\paragraph{What is minimised.}
A mask stands a gap $g$ above the resist. In the model used here, radiation of wavelength $\lambda$ deposits a dose equal to the mask pattern convolved with two normalised, centred kernels, one for diffraction and one for photoelectron transport. A blur is the root-mean-square width of a kernel along one direction. Variances add under convolution, so the total blur $B$ obeys
\begin{equation}
B^2(\lambda)=C\lambda g+A^2\lambda^{-2m},
\label{eq:blur}
\end{equation}
where $C$, $A$ and $m$ are taken to be positive constants at all wavelengths considered. The derivative $Cg-2mA^2\lambda^{-2m-1}$ vanishes once and the second derivative is positive, so the minimum is
\begin{equation}
\lambda_*=\left(\frac{2mA^2}{Cg}\right)^{1/(2m+1)},\qquad
B_*^2=\left(1+\frac{1}{2m}\right)Cg\lambda_* .
\label{eq:mono}
\end{equation}

\paragraph{Where a single wavelength is assumed.}
Let the synchrotron deliver a band whose wavelengths add in dose without interference. Let $w(\lambda)$ be the fraction of the absorbed dose per unit wavelength, and let angle brackets denote averages over $w$. The total kernel is the weighted sum of centred kernels, so its variance is
\begin{equation}
\langle B^2\rangle=Cg\bar\lambda+A^2\langle\lambda^{-2m}\rangle,\qquad
\bar\lambda=\langle\lambda\rangle .
\label{eq:band}
\end{equation}
The diffraction term is linear in $\lambda$ and depends on the mean alone. The assumption of monochromatic radiation enters in the photoelectron term, where it replaces $\langle\lambda^{-2m}\rangle$ by $\bar\lambda^{-2m}$.

\paragraph{Dropping the assumption.}
Write $\lambda=\bar\lambda u$, so that $\langle u\rangle=1$, and define the relative bandwidth $s$ by $s^2=\langle(u-1)^2\rangle$. Tuning is taken to rescale the whole spectrum, leaving the distribution of $u$ fixed. If $M=\langle u^{-2m}\rangle$ is finite, Eq.~(\ref{eq:band}) is Eq.~(\ref{eq:blur}) with $A^2$ replaced by $MA^2$. Hence
\begin{equation}
\bar\lambda_{\rm opt}=\lambda_*M^{1/(2m+1)},\qquad
B_{\rm opt}=B_*M^{1/(4m+2)} .
\label{eq:general}
\end{equation}
Since $u^{-2m}$ is strictly convex, Jensen's inequality gives $M>1$ for $s>0$. A band therefore lengthens the optimum mean wavelength and raises the least blur.

\paragraph{The first correction.}
Put $u=1+sz$, where $z$ has a fixed, bounded distribution with zero mean and unit variance. In the binomial expansion
\begin{equation}
u^{-2m}=1-2msz+m(2m+1)s^2z^2+O(s^3)
\end{equation}
the linear term averages to zero, leaving $M=1+m(2m+1)s^2+O(s^3)$. Equation~(\ref{eq:general}) becomes
\begin{equation}
\frac{\bar\lambda_{\rm opt}}{\lambda_*}=1+ms^2+O(s^3),\qquad
\frac{B_{\rm opt}}{B_*}=1+\frac{m}{2}s^2+O(s^3).
\label{eq:first}
\end{equation}
At this order the relative corrections are independent of $C$, $A$, $g$ and the shape of the band.

\paragraph{Two bands that need no expansion.}
For a log-normal band, $\ln u$ is Gaussian with variance $v=\ln(1+s^2)$ and mean $-v/2$. The Gaussian integral gives $\langle u^n\rangle=(1+s^2)^{n(n-1)/2}$, and $n=-2m$ yields
\begin{equation}
\bar\lambda_{\rm opt}=\lambda_*(1+s^2)^m,\qquad
B_{\rm opt}=B_*(1+s^2)^{m/2}.
\label{eq:lognormal}
\end{equation}
For a flat band, $u$ is uniform between $1-a$ and $1+a$, with $a=\sqrt3\,s<1$. For $m\neq1/2$, integration gives
\begin{equation}
M=\frac{(1-a)^{1-2m}-(1+a)^{1-2m}}{2a(2m-1)} .
\label{eq:flat}
\end{equation}

\paragraph{How large it is.}
Take a gap of 10~$\mu$m and exposure near 0.8~nm. The assumed model parameters are $C=0.1$, $m=1.75$, a photoelectron blur $A\lambda^{-m}$ of 15~nm at 0.8~nm, and $s=0.2$. Equations~(\ref{eq:mono}), (\ref{eq:general}) and (\ref{eq:first})--(\ref{eq:flat}) give for this model:

\begin{center}
\begin{tabular}{lccc}
Treatment & Optimum mean (nm) & Shift (\%) & Least blur (nm)\\
\hline
Single wavelength & 0.797 & 0 & 32.02\\
First correction & 0.853 & 7.0 & 33.14\\
Log-normal band & 0.854 & 7.1 & 33.13\\
Flat band & 0.859 & 7.7 & 33.23\\
\end{tabular}
\end{center}

The first correction moves the optimum by 0.056~nm and raises the least blur by 3.5\,\%. For both bands it falls short of the full shift by less than one percentage point.

The expansion leading to Eq.~(\ref{eq:first}) keeps only the term $ms^2$ of the shift $\bar\lambda_{\rm opt}/\lambda_*-1$, and the plot compares this term with the full shifts for the two bands as $s$ varies at fixed $m=1.75$. Up to about the tabulated bandwidth, $s=0.2$, the three curves lie close together, so the shape of the band matters little. For wider bands the log-normal shift stays near the first correction, while the flat-band shift rises well above it as the short-wavelength edge $1-a$ in Eq.~(\ref{eq:flat}) moves towards zero.

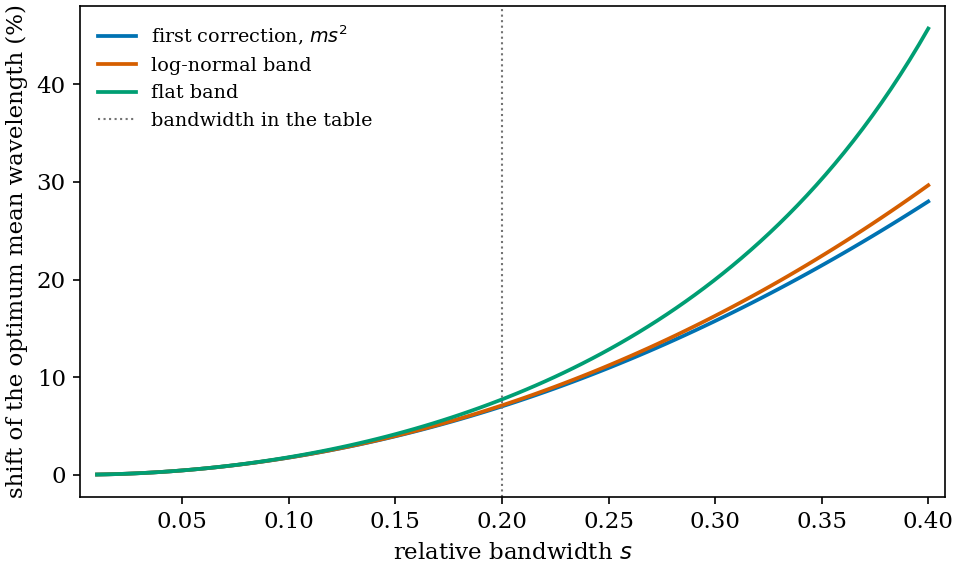

\paragraph{What retuning recovers.}
If the mean is left at $\lambda_*$, Eq.~(\ref{eq:band}) gives $\langle B^2\rangle=B_*^2(2m+M)/(2m+1)$. Writing $M=(1+\delta)^{2m+1}$, so that $B_{\rm opt}^2=B_*^2(1+\delta)$, we find
\begin{equation}
\frac{\langle B^2\rangle-B_{\rm opt}^2}{B_*^2}=m\delta^2+O(\delta^3).
\end{equation}
With $\delta\simeq ms^2$, the gain from retuning is of order $s^4$, whereas the loss from the bandwidth is of order $s^2$. For the log-normal band the blur without retuning is 33.28~nm, and retuning removes 11\,\% of its excess over $B_*$.

\paragraph{Which spectrum is meant.}
The weight $w$ describes absorbed energy. In the limit of an optically thin resist with absorption coefficient proportional to $\lambda^p$, the power spectrum incident on the resist is proportional to $w\lambda^{-p}$. For the optimum log-normal band, the moments above give its mean as
\begin{equation}
\bar\lambda_{\rm inc}=\frac{\langle\lambda^{1-p}\rangle}{\langle\lambda^{-p}\rangle}
=\bar\lambda_{\rm opt}(1+s^2)^{-p}=\lambda_*(1+s^2)^{m-p}.
\end{equation}
With an assumed $p=3$, this is 0.759~nm. For $p>m$ the optimum incident spectrum has its mean below $\lambda_*$, while the absorbed spectrum has its mean above it.